# A bound on the screening length from the kinetic energy

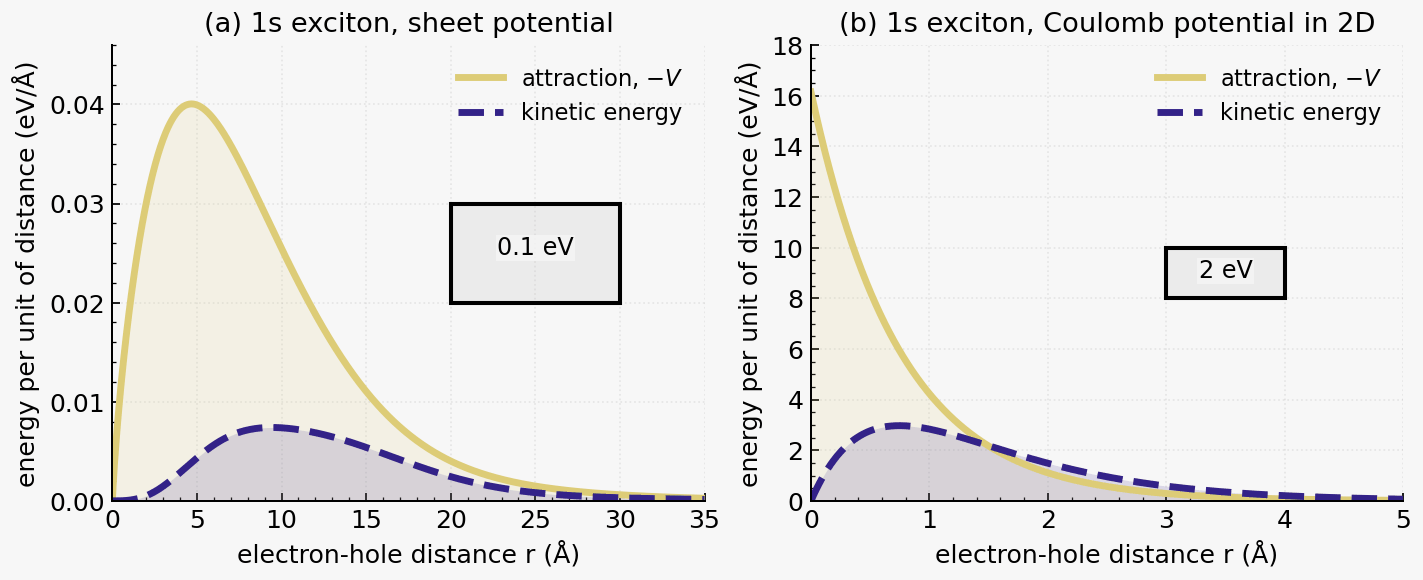

Let $T$ be the exciton's mean kinetic energy, the area under a dashed curve. Stretching a bound state uniformly leaves its energy stationary, so

$$2T=\langle rV'(r)\rangle .$$

For the sheet (Rytova–Keldysh) potential, with screening length $r_0$, surroundings $\kappa$, $q=e^2/4\pi\varepsilon_0=14.4$ eV Å and $x=\kappa r/r_0$,

$$V=-\frac{q}{r_0}\int_0^\infty e^{-x\sinh s}\,ds .$$

Differentiate and set $t=x\sinh s$:

$$rV'=\frac{q}{r_0}\int_0^\infty\frac{t\,e^{-t}}{\sqrt{x^2+t^2}}\,dt<\frac{q}{r_0}.$$

Hence $r_0<q/2T$, whatever the masses or $\kappa$.

**Test of the identity.** In panel b, $rV'=-V$, so the full area under the solid curve must be twice that under the dashed one. Count both in 2 eV boxes. The curves cross, yet the totals obey the rule. This is only a test case: without the sheet's screening, the binding exceeds the gap.

**Estimate.** In panel a, multiply the dashed peak's height by its width at half height, then insert this $T$ into the bound. One full box would give 72 Å. The calculation used $r_0=55.8$ Å. Its three-Gaussian state obeys the identity closely, not exactly. The bound tightens as $x\to0$, where the attraction becomes logarithmic.

Time and hardware: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
